A simulation of a metal electrode in an electrolyte often repeats one cell endlessly along $z$. A single slab then serves as both electrodes: its right face looks across the electrolyte at the left face of its own next copy. To get the dipole of such a cell, one must choose where the cell begins. The drawing shows three choices for one frozen arrangement of charges, and each choice measures something different.

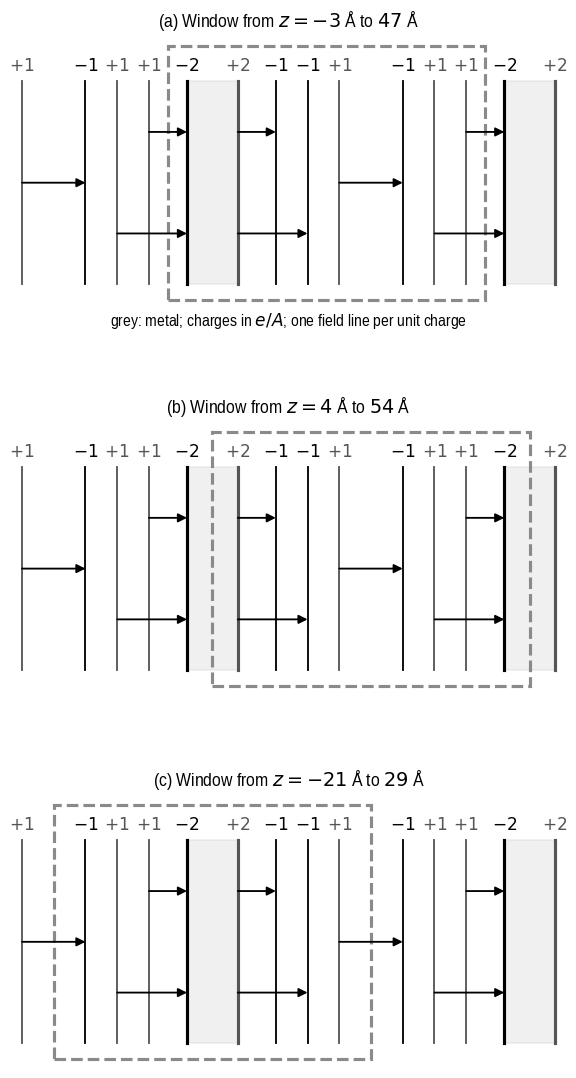

**What is drawn**

Three panels, (a) to (c), are stacked vertically. All show the same row of charges, with $z$ running to the right; only a dashed grey frame moves. The frame is always 50 Å wide, one full period.

Vertical lines stand for flat sheets of charge seen edge-on. Positive sheets are grey, negative ones black, and each has its charge written above it in units of $e/A$, the elementary charge divided by the cell's cross-section. Two pale grey blocks are the metal slab and its next copy. Their faces are drawn as thicker lines, with $-2$ on the left and $+2$ on the right. The first slab runs from $z=0$ to 8 Å, the copy from 50 to 58 Å.

Between them lie six ionic sheets:

| Position (Å) | 14 | 19 | 24 | 34 | 39 | 44 |
|---|---|---|---|---|---|---|
| Charge ($e/A$) | −1 | −1 | +1 | −1 | +1 | +1 |

To the left of the first slab, the last four of these sheets appear again with their arrows, shifted by 50 Å.

The horizontal arrows are field lines, one per unit charge, and all point right. Two leave the slab's right face and end on the sheets at 14 and 19 Å. One runs from 24 to 34 Å. Two more start at 39 and 44 Å and end on the left face of the next slab. The metal contains no arrows, and neither do the gaps from 19 to 24 Å and from 34 to 39 Å.

The frames begin in different surroundings:

- **(a)** at −3 Å, in the narrow gap just left of the slab, so that the slab is enclosed whole;
- **(b)** at 4 Å, in the middle of the metal, so that the slab is cut and the electrolyte is whole;
- **(c)** at −21 Å, in the middle of the electrolyte, so that the slab sits at the centre of the frame.

**What it means**

Let $E$ be the field averaged over one period and $P$ the dipole per volume of the charges inside the frame. The arrows in one period have lengths 11, 6, 10, 11 and 6 Å, together 44 Å. Spread over 50 Å, they give $\varepsilon_0E=0.88\,e/A$, whichever frame is used.

The dipole does depend on the frame, and the arrows show how. Each joins a positive unit at its tail to a negative one at its head. An arrow lying whole inside the frame, with length $d$ in Å, therefore adds $-d$ to the dipole. If the frame's left edge cuts an arrow, its head is inside but its tail is not. The tail's copy is inside instead, near the right edge, 50 Å further on. The pair now adds $50-d$.

So the dipole is $-44$ plus 50 for each arrow cut by the left edge. Divided by the 50 Å period, this reads

$$\varepsilon_0E+P=(\text{arrows cut by the left edge})\times e/A.$$

No charges need to be summed: follow the dashed left edge down each panel and count. In (a) it cuts two arrows, so $P=2-0.88=1.12\,e/A$. In (b) it cuts none, and $P=-0.88\,e/A$. Panel (c) is left for you to count. The sum always reports the field at the place where the cell was cut, so the best cut depends on the question.

**Frame (a) is best for controlling the electrode charge.** Both arrows cut by its left edge end on the metal face just behind it. For a neutral slab, $\varepsilon_0E+P$ is thus the charge per area of the right face, at every instant. A simulation that holds this sum constant holds the electrode charge constant, while the voltage fluctuates.

**Frame (b) is best for reading the voltage from the charges.** Its edge runs through metal, where there is never an arrow to cut, so $\varepsilon_0E=-P$ for any electrode charge. The sum is useless as a control, since it cannot be set to anything but zero, but the dipole alone now gives the voltage across the electrolyte, $V=-PL/\varepsilon_0$, with $L=50$ Å. For a cross-section of 40 000 Å², one unit of $e/(\varepsilon_0A)$ is about 0.0045 V/Å, and $V\approx44\times0.0045\approx0.20$ V, with the slab's right face at the higher potential.

**Frame (c) is best for testing whether the cell is long enough.** It reports the field midway between the electrodes. If the electrolyte screens its middle, this field averages to zero over time. The single arrow cut here, which makes $P=0.12\,e/A$, doesn't rule that out, because it belongs to one instant. The frame is a poor choice for control, because ions wander through its edge. Each one that is wrapped back to the other side moves by 50 Å and makes $P$ jump by a full unit, and a simulation holding $\varepsilon_0E+P$ constant would answer with a sudden change in the electrode charge. The edges in (a) and (b) avoid this as long as no ion enters the metal or the thin gap beside it.